\section*{Why heavily doped silicon oxidises faster: the vacancy-charge law}

\textbf{Student.} Oxide growth is described by a thickness $x$ that obeys $x^2+Ax=Bt$, with $x=0$ at $t=0$. There is no electron density in that equation. How can doping enter?

\textbf{Lecturer.} Through $A$. Differentiate with respect to time and solve for the growth rate:
\begin{equation}
(2x+A)\frac{dx}{dt}=B ,\qquad \frac{dx}{dt}=\frac{B}{A+2x}.
\label{growth}
\end{equation}
At $x\to 0$ the rate is $L\equiv B/A$, the linear rate constant. My first premise is that doping leaves $B$ unchanged and changes $L$. I compare doped and undoped silicon at the same temperature, oxidant pressure and surface orientation. A subscript $i$ marks the undoped, intrinsic crystal.

\textbf{Student.} Then you need a reason for $L$ to change.

\textbf{Lecturer.} The second premise supplies it. The interface reaction runs through two parallel channels. One needs no vacancy. In the other, each reaction event uses one silicon vacancy. Parallel rates add, so
\begin{equation}
L=L_0+\kappa C_V ,
\label{channels}
\end{equation}
where $C_V$ is the total vacancy density in the silicon next to the interface, and $L_0$ and $\kappa$ do not depend on doping.

\textbf{Student.} Why the first power of $C_V$? You could have written a square.

\textbf{Lecturer.} A square would describe events that need two vacancies. Here each event needs one, and I take events at different vacancies to be independent. Doubling the number of vacancies then doubles the rate of that channel.

\textbf{Student.} You still have two unknown constants, $L_0$ and $\kappa$.

\textbf{Lecturer.} A ratio leaves one combination of them. Define the intrinsic vacancy-assisted fraction and the normalised vacancy density by
\begin{equation}
g=\frac{\kappa C_{V,i}}{L_0+\kappa C_{V,i}},\qquad v=\frac{C_V}{C_{V,i}} .
\label{defs}
\end{equation}
The denominator of $g$ is $L_i$. Hence $L_0/L_i=1-g$ and $\kappa C_V/L_i=gv$. Dividing (\ref{channels}) by $L_i$ gives
\begin{equation}
\frac{L}{L_i}=(1-g)+gv=1+g(v-1).
\label{ratio}
\end{equation}

\textbf{Student.} That is bookkeeping. The physics must be in $v$, and I don't see why a missing atom should care about electrons.

\textbf{Lecturer.} Because the missing atom can carry charge. I allow four states, $V^+$, $V^0$, $V^-$ and $V^{2-}$, with charge number $q=+1,0,-1,-2$. To make a vacancy of charge $q$, a silicon atom moves to a reservoir, and $q$ electrons go to the electron reservoir, whose chemical potential is the Fermi level $E_F$. A negative $q$ means that electrons are taken from it. The free energy of formation, apart from the entropy of placing the vacancy on the lattice, is therefore
\begin{equation}
G_q+qE_F .
\label{formation}
\end{equation}
Energies are measured from a fixed band edge. The degeneracy of each charge state is included in $G_q$.

\textbf{Student.} Does $G_q$ depend on doping?

\textbf{Lecturer.} By the third premise it does not: the vacancy levels keep their positions relative to the band edges, and the chemical potential of silicon atoms is fixed. I count isolated vacancies and leave out those bound to phosphorus.

\textbf{Student.} Now get me from an energy to a density.

\textbf{Lecturer.} Let $N_s$ be the density of lattice sites, $y_q=C_q/N_s$ the fraction of sites holding a vacancy of charge $q$, and $Y=\sum_q y_q$. The number of arrangements is a multinomial coefficient. With Stirling's formula for a large number of sites, the free energy per site in units of $k_BT$ becomes
\begin{equation}
\omega=\sum_q y_q u_q+\sum_q y_q\ln y_q+(1-Y)\ln(1-Y),\qquad u_q=\frac{G_q+qE_F}{k_BT}.
\label{omega}
\end{equation}
The fourth premise is equilibrium, so $\omega$ is at its minimum. Setting the derivative with respect to each $y_q$ to zero,
\begin{equation}
\frac{\partial\omega}{\partial y_q}=u_q+\ln\frac{y_q}{1-Y}=0 .
\label{stationary}
\end{equation}
The function $\omega$ is convex in the $y_q$, so this stationary point is the minimum. For dilute vacancies, $Y\ll1$, it gives
\begin{equation}
C_q=N_s\exp\left(-\frac{G_q+qE_F}{k_BT}\right).
\label{density}
\end{equation}

\textbf{Student.} I object. If electrons turn $V^0$ into $V^-$, the neutral vacancies must be used up. Yet for $q=0$ your formula contains no Fermi level.

\textbf{Lecturer.} Your objection would hold if the total number of vacancies were fixed. Here the crystal exchanges atoms with a reservoir. When some $V^0$ capture electrons, new neutral vacancies form until (\ref{stationary}) holds again for $q=0$. The neutral density returns to its former value, and the density of $V^-$ has grown.

\textbf{Student.} Fine. But you don't know the four energies $G_q$.

\textbf{Lecturer.} They can be absorbed into intrinsic abundances. Let $E_i$ be the Fermi level of the undoped crystal at the same temperature, and define
\begin{equation}
a=\exp\left(\frac{E_F-E_i}{k_BT}\right).
\label{activity}
\end{equation}
Write (\ref{density}) once with $E_F$ and once with $E_i$, and divide. $N_s$ and $G_q$ cancel:
\begin{equation}
\frac{C_q}{C_{q,i}}=\exp\left(-q\,\frac{E_F-E_i}{k_BT}\right)=a^{-q}.
\label{scaling}
\end{equation}
So $V^+$ scales as $1/a$, $V^-$ as $a$ and $V^{2-}$ as $a^2$. Let $c_p$, $c_m$ and $c_d$ be the intrinsic densities of $V^+$, $V^-$ and $V^{2-}$, each divided by that of $V^0$. Summing the four states and dividing by the intrinsic sum,
\begin{equation}
v=\frac{1+c_p/a+c_m a+c_d a^2}{1+c_p+c_m+c_d}.
\label{va}
\end{equation}

\textbf{Student.} I was promised electron densities, not an exponential of a Fermi level.

\textbf{Lecturer.} One more premise connects them. For a parabolic conduction band with edge $E_c$ and effective density of states $N_c$, the electron density is
\begin{equation}
n=N_cF(\eta),\qquad F(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt{\varepsilon}\,d\varepsilon}{1+e^{\varepsilon-\eta}},\qquad \eta=\frac{E_F-E_c}{k_BT}.
\label{fermi}
\end{equation}
In Boltzmann statistics, the fifth premise, the 1 in the denominator is dropped. The integral of $\sqrt{\varepsilon}\,e^{-\varepsilon}$ is $\sqrt\pi/2$, so $n=N_ce^{\eta}$. Dividing by the same expression for the undoped crystal gives $n/n_i=a$. Insert this in (\ref{va}), and (\ref{va}) in (\ref{ratio}):
\begin{equation}
\frac{B/A}{(B/A)_i}=1+g(v-1),\qquad
v=\frac{1+c_p\,n_i/n+c_m\,n/n_i+c_d\,(n/n_i)^2}{1+c_p+c_m+c_d}.
\label{law}
\end{equation}
That is the vacancy-charge law.

\textbf{Student.} You gave all four charge states the same $\kappa$. Suppose $V^{2-}$ reacts more readily than $V^0$.

\textbf{Lecturer.} Then replace $\kappa C_V$ by $\sum_q\kappa_qC_q$, with $\kappa_0>0$. Factor out $\kappa_0C_{0,i}$. Each abundance $c_q=C_{q,i}/C_{0,i}$ is replaced by $\kappa_qc_q/\kappa_0$, and $g$ becomes the intrinsic share of the whole sum. The form of (\ref{law}) survives. It also follows that rate ratios governed by this law cannot separate a more abundant charge state from a more reactive one.

\textbf{Student.} Does every dopant speed up oxidation, then? Acceptors make more $V^+$.

\textbf{Lecturer.} Put $w=\ln a$ and differentiate (\ref{va}) at the intrinsic point:
\begin{equation}
\left.\frac{dv}{dw}\right|_{w=0}=\frac{c_m+2c_d-c_p}{1+c_p+c_m+c_d}.
\label{slope}
\end{equation}
If $c_m+2c_d>c_p$, a small amount of acceptor doping, which makes $w$ negative, lowers the rate. The loss of negative vacancies outweighs the gain of positive ones. The second derivative is
\begin{equation}
\frac{d^2v}{dw^2}=\frac{c_pe^{-w}+c_me^{w}+4c_de^{2w}}{1+c_p+c_m+c_d}>0 .
\label{curvature}
\end{equation}
With a positive slope at $w=0$ and a slope that grows with $w$, donors raise $v$ at every $w>0$. On the acceptor side, $c_pe^{-w}$ grows without bound as $w\to-\infty$ if $c_p>0$, so the initial fall of $v$ eventually turns into a rise.

\textbf{Student.} And if the law gives a ratio $r=L/L_i$, is the oxide $r$ times as thick after an hour?

\textbf{Lecturer.} No. The ratio $r$ compares growth rates at zero thickness. Since $B$ is unchanged, $A=A_i/r$. From (\ref{growth}), the ratio of growth rates at equal thickness $x$ is
\begin{equation}
\frac{A_i+2x}{A_i/r+2x}.
\label{thickness}
\end{equation}
It starts at $r$ and tends to 1 for thick oxide. At $x=A_i/2$ it equals $2r/(1+r)$, which is below 2 for any finite $r$. A large enhancement of the linear constant is therefore felt most in thin oxide.

\textbf{Student.} One premise still bothers me. You used Boltzmann statistics, but the title says heavily doped.

\textbf{Lecturer.} The objection concerns the last step. Equation (\ref{va}) never used Boltzmann statistics for electrons, so it stands with $a$ in place of $n/n_i$. We then have to find $a$ from (\ref{fermi}) as it is written. Let $\eta_i$ be the intrinsic value of $\eta$. Then
\begin{equation}
a=e^{\eta-\eta_i},\qquad \frac{n}{n_i}=\frac{F(\eta)}{F(\eta_i)} .
\label{degenerate}
\end{equation}

\textbf{Student.} Which of the two is larger?

\textbf{Lecturer.} Multiply $F$ by $e^{-\eta}$:
\begin{equation}
e^{-\eta}F(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt{\varepsilon}\,d\varepsilon}{e^{\eta}+e^{\varepsilon}} .
\label{decrease}
\end{equation}
The integrand falls as $\eta$ rises, so $e^{-\eta}F(\eta)<e^{-\eta_i}F(\eta_i)$ for donor doping. Rearranged, this says $n/n_i<a$. When donors raise $v$, putting $n/n_i$ in place of $a$ gives too small an enhancement for the parabolic band.

\textbf{Student.} Then show me both, with numbers. Take phosphorus-doped silicon at 3 × 10²⁰ cm$^{-3}$ and 1173 K.

\textbf{Lecturer.} I need $n$ first. Let every phosphorus atom give one electron, let the silicon near the interface be locally neutral, and leave the vacancy charge out of the neutrality condition. With donor density $N_D$ and hole density $p$, neutrality reads $n-p=N_D$. Boltzmann statistics for both carriers gives $p=n_i^2/n$. The positive root of the resulting quadratic equation is
\begin{equation}
n=\frac{N_D}{2}+\sqrt{\frac{N_D^2}{4}+n_i^2}.
\label{neutral}
\end{equation}
For the model at this temperature I assume $n_i=$ 4 × 10¹⁸ cm$^{-3}$. Equation (\ref{neutral}) then gives $n/n_i=$ 75.0, and the Fermi level lies 0.436 eV above $E_i$.

\textbf{Student.} And the vacancy parameters?

\textbf{Lecturer.} They are assumed too: $g=$ 0.05, $c_p=$ 0.5, $c_m=$ 4 and $c_d=$ 0.2. These satisfy $c_m+2c_d>c_p$, so donors speed up the reaction. The four terms in the numerator of $v$ are 1 for $V^0$, 0.00667 for $V^+$, 300 for $V^-$ and 1130 for $V^{2-}$. The denominator is 5.70. Hence $v=$ 250, and (\ref{law}) gives
\begin{equation}
\frac{B/A}{(B/A)_i}=1+g(v-1)=13.5.
\label{number}
\end{equation}

\textbf{Student.} So $V^{2-}$ does most of the work, although it was the rarest state in the undoped crystal.

\textbf{Lecturer.} Yes, in this model. Its square law overtakes the linear law of $V^-$ once $n/n_i$ exceeds $c_m/c_d=$ 20, and we are beyond that point.

\textbf{Student.} Now the same crystal without Boltzmann statistics for the electrons.

\textbf{Lecturer.} Assume $N_c=$ 2 × 10²⁰ cm$^{-3}$. The electron density exceeds this, so your doubt was justified. The holes are kept in Boltzmann statistics, which gives $p=n_i/a$. Neutrality becomes
\begin{equation}
N_cF(\eta)-n_ie^{\eta_i-\eta}=N_D,\qquad N_cF(\eta_i)=n_i .
\label{fdneutral}
\end{equation}
The numerical solution is $\eta_i=$ −3.90 and $\eta=$ 0.925, hence $a=$ 125. Equation (\ref{va}) then gives $v=$ 638, and (\ref{ratio}) gives a rate ratio of 32.9.

\textbf{Student.} That more than doubles your first answer. Which one do I keep?

\textbf{Lecturer.} Keep each with its premise. The ratio 13.5 belongs to carriers that obey $n/n_i=a$. The ratio 32.9 belongs to the parabolic band with the assumed $N_c$ and the same vacancy parameters. The two differ because $a$ exceeds $n/n_i$ in the parabolic band; the square law of $V^{2-}$ amplifies this difference.

The donor density $N_D$ is varied in the figure, which shows the rate ratio $L/L_i$ for both treatments of the electrons at 1173 K, with $n_i=$ 4 × 10¹⁸ cm$^{-3}$, $N_c=$ 2 × 10²⁰ cm$^{-3}$, $g=$ 0.05, $c_p=$ 0.5, $c_m=$ 4 and $c_d=$ 0.2 held fixed. The two curves nearly coincide at the lightest doping shown and separate as $N_D$ rises. At the right edge they reach the two ratios just compared, 13.5 and 32.9.

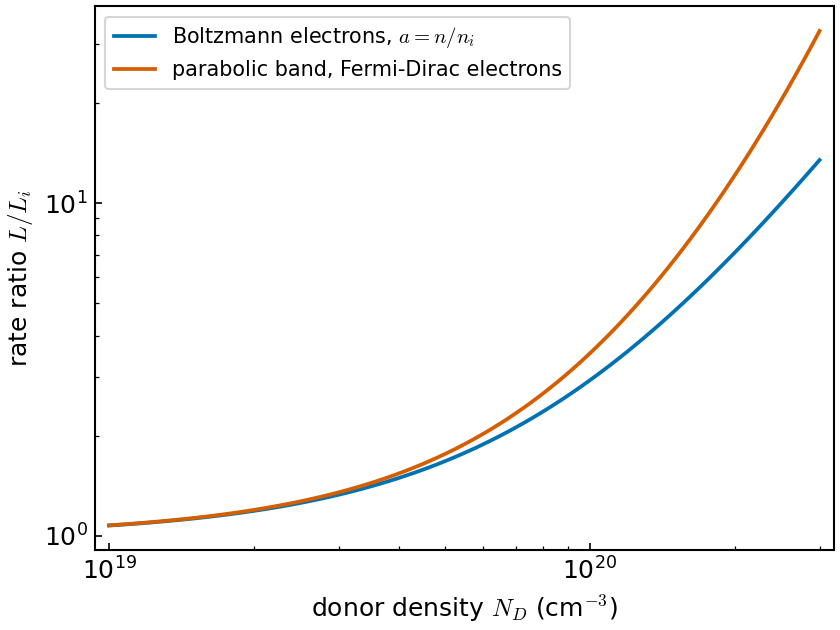

